QUASI-EQUILIBRIUM TEMKIN PUMP-DOWN

**Statement**

A chamber wall of area A holds adsorbed molecules in equilibrium with the gas above it, and the gas is pumped at constant volume flow S. Per unit area the wall holds

N = N_m (kT/ΔE) ln(p/p₀).  (1)

If the gas stored in the chamber volume is neglected and the pressure is pᵢ at t = 0, then

p(t) = B/[S (t + τ)], with B = A N_m (kT)²/ΔE and τ = B/(S pᵢ).  (2)

For t ≫ τ this becomes

p(t) ≈ A N_m (kT)²/(S ΔE t).  (3)

The late pressure falls as 1/t. It contains neither the sticking coefficient, nor the initial pressure pᵢ, nor the reference pressure p₀.

**Premises and conventions**

N counts molecules and N_m counts adsorption sites, both per unit geometric wall area. T is the common, constant temperature of wall and gas, k is Boltzmann's constant, and p is the pressure of the one adsorbing species, an ideal gas. An adsorption energy E is positive for a bound molecule.

P1. Each site holds at most one molecule, and sites do not interact. Their energies are spread uniformly from E₁ to E₁ + ΔE, with N_m/ΔE sites per unit area and energy.
P2. A site of energy E follows the Langmuir isotherm θ = p/(p + p*), with p* = P exp(−E/kT) and the same P for all sites.
P3. The wall stays in equilibrium with the momentary pressure.
P4. The pump removes the volume flow S at chamber pressure and returns nothing. There is no leak and no other gas source.
P5. Gas storage in the volume V is neglected. Step 4 bounds the resulting error.

**Proof**

Step 1: the isotherm. Let p₁ = P exp(−E₁/kT) belong to the weakest sites and p₀ = p₁ exp(−ΔE/kT) to the strongest. With y = (E − E₁)/kT, summing the occupied sites gives

N = N_m (kT/ΔE) ∫ dy/[1 + (p₁/p) e^(−y)], from y = 0 to ΔE/kT.

The integrand equals e^y/(e^y + p₁/p), whose antiderivative is ln(e^y + p₁/p). Inserting the limits and using e^(ΔE/kT) = p₁/p₀ gives

N = N_m (kT/ΔE) ln[(1 + p/p₀)/(1 + p/p₁)].  (4)

For p₀ ≪ p ≪ p₁ the numerator tends to p/p₀ and the denominator to 1, which is (1). The slope of (4) is

p dN/dp = N_m (kT/ΔE) g, with g = p/(p + p₀) − p/(p + p₁).  (5)

Equation (1) corresponds to g = 1. Since 1 − g = p₀/(p + p₀) + p/(p + p₁), the defect satisfies 0 < 1 − g < p₀/p + p/p₁.

Step 2: the balance. The ideal gas holds p/kT molecules per unit volume, so the pump removes S p/kT molecules per unit time. With gas storage neglected, the wall supplies all of them:

−A dN/dt = S p/kT.  (6)

Differentiating (1) at constant T gives dN/dt = N_m (kT/ΔE)(1/p) dp/dt. The constant p₀ has dropped out. Inserting this in (6) and multiplying by kT gives

−(B/p) dp/dt = S p.  (7)

Step 3: integration. Dividing (7) by B p gives −(1/p²) dp/dt = S/B. The left side is d(1/p)/dt, hence

1/p = 1/pᵢ + S t/B = (S/B)(t + τ).

Its reciprocal is (2). Replacing t + τ by t gives (3), which exceeds (2) by the fraction τ/t of (2). The initial pressure enters through τ and so disappears for t ≫ τ. The condition p ≫ p₀ also requires t ≪ B/(S p₀). The late law therefore holds in the window τ ≪ t ≪ B/(S p₀), with pᵢ ≪ p₁.

If (5) is used in place of g = 1, the time needed to fall from pᵢ to p is (B/S) ∫ g dp′/p′², taken from p to pᵢ. Throughout that interval 1 − g < δ, with δ = p₀/p + pᵢ/p₁. The time is thus shorter than the one from (2) by a fraction less than δ.

Step 4: gas storage. The volume holds pV/kT molecules. Adding their loss to the supply changes (7) to

−(V + B/p) dp/dt = S p.

Dividing by p and integrating from pᵢ down to p gives

V ln(pᵢ/p) + B (1/p − 1/pᵢ) = S t.  (8)

Because ln x ≤ x − 1, the first term is at most V pᵢ (1/p − 1/pᵢ). Its ratio to the second term is therefore at most V pᵢ/B, and P5 is justified when V pᵢ ≪ B.

Step 5: sticking. Suppose the sites are in equilibrium with one another, so that N fixes the state of the wall. Let p_eq(N) be the pressure that (1) assigns to N, and let s be the sticking coefficient. Kinetic theory gives the impingement rate per area as C p/kT, with C = √(kT/2πm) and m the molecular mass. The wall captures s C p/kT. Its desorption rate depends on N and T and balances capture at p = p_eq, so it equals s C p_eq/kT. Equating the net release to the pumped flow gives

A s C (p_eq − p) = S p, or p_eq/p = 1 + S/(s A C).  (9)

For s A C ≫ S the two pressures coincide, which is P3, and s drops out. If s is constant, the ratio in (9) is constant too. Then d ln p_eq = d ln p, and (7) holds for the gas pressure p unchanged, with pᵢ read as the gas pressure once (9) is established. ∎

**Consequences**

N_m and ΔE enter (3) through their ratio, the number of sites per unit area and energy. At given t, doubling S halves the late pressure, and doubling A doubles it.

Integrating (6) gives the number of molecules removed per unit wall area:

N(0) − N(t) = N_m (kT/ΔE) ln(pᵢ/p).  (10)

Each further decade of pressure therefore costs the same amount of adsorbate, while by (2) it takes ten times as long to reach, counted in t + τ.

**Numerical illustration: water in a stainless steel transfer chamber**

The model chamber of a cluster tool has a wall area of 3 m² and a volume of 0.1 m³. It is at 300 K and is pumped at 0.5 m³/s. The count starts at a water pressure of 10⁻³ Pa, and the pressure is sought after 36000 s. The molecular mass is 18.015 amu.

The wall parameters are assumed: N_m = 10¹⁵ cm⁻², ΔE = 0.6 eV, p₀ = 10⁻¹⁰ Pa and a constant s = 0.1. The results belong to this model wall.

1. Thermal energy: kT = 25.9 meV, so kT/ΔE = 0.0431.

2. Wall constant: B = A N_m (kT)²/ΔE = 0.00535 Pa m³.

3. Onset of the late law: τ = B/(S pᵢ) = 10.7 s, and τ/t = 3.0 × 10⁻⁴.

4. Late pressure from (3):

p = B/(S t) = 2.97 × 10⁻⁷ Pa.

How long does the chamber remember its initial pressure? The plot shows p(t) from (2) for three values of pᵢ, together with the late law (3), at fixed B = 0.00535 Pa m³ and S = 0.5 m³/s. Each curve starts out flat at its own pᵢ and bends near t = τ, which comes later for a lower pᵢ, and all three then merge into the same 1/t line.

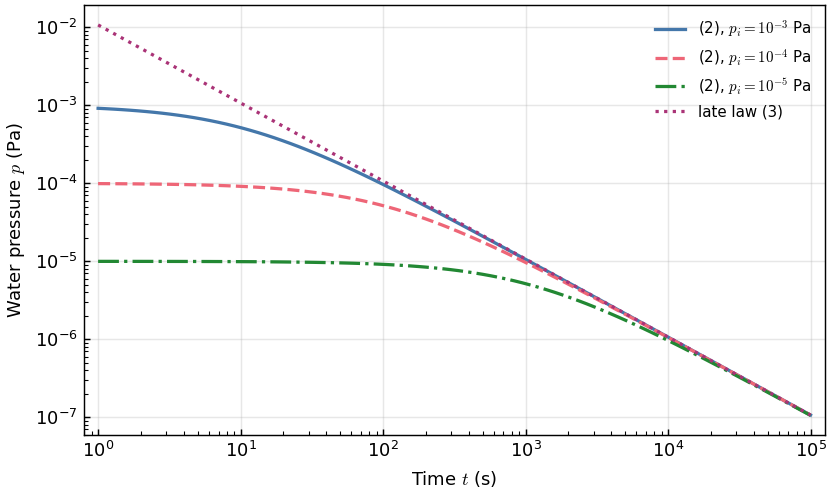

The premises can be checked with the same inputs:

- Isotherm range: p₁ = 1.20 Pa, and δ = 0.0012 at the late pressure. The pressures from pᵢ down to p lie inside the range of (1).
- Gas storage: V pᵢ/B = 0.019. Solving (8) for p changes the result of (3) by a fraction of 2.5 × 10⁻⁴.
- Sticking: S/(s A C) = 0.011, so p_eq exceeds p by this fraction.

By (10) the wall has given up 0.350 N_m, while the pressure has fallen by a factor of 3360. The model chamber therefore reaches a water pressure of 2.97 × 10⁻⁷ Pa after 36000 s.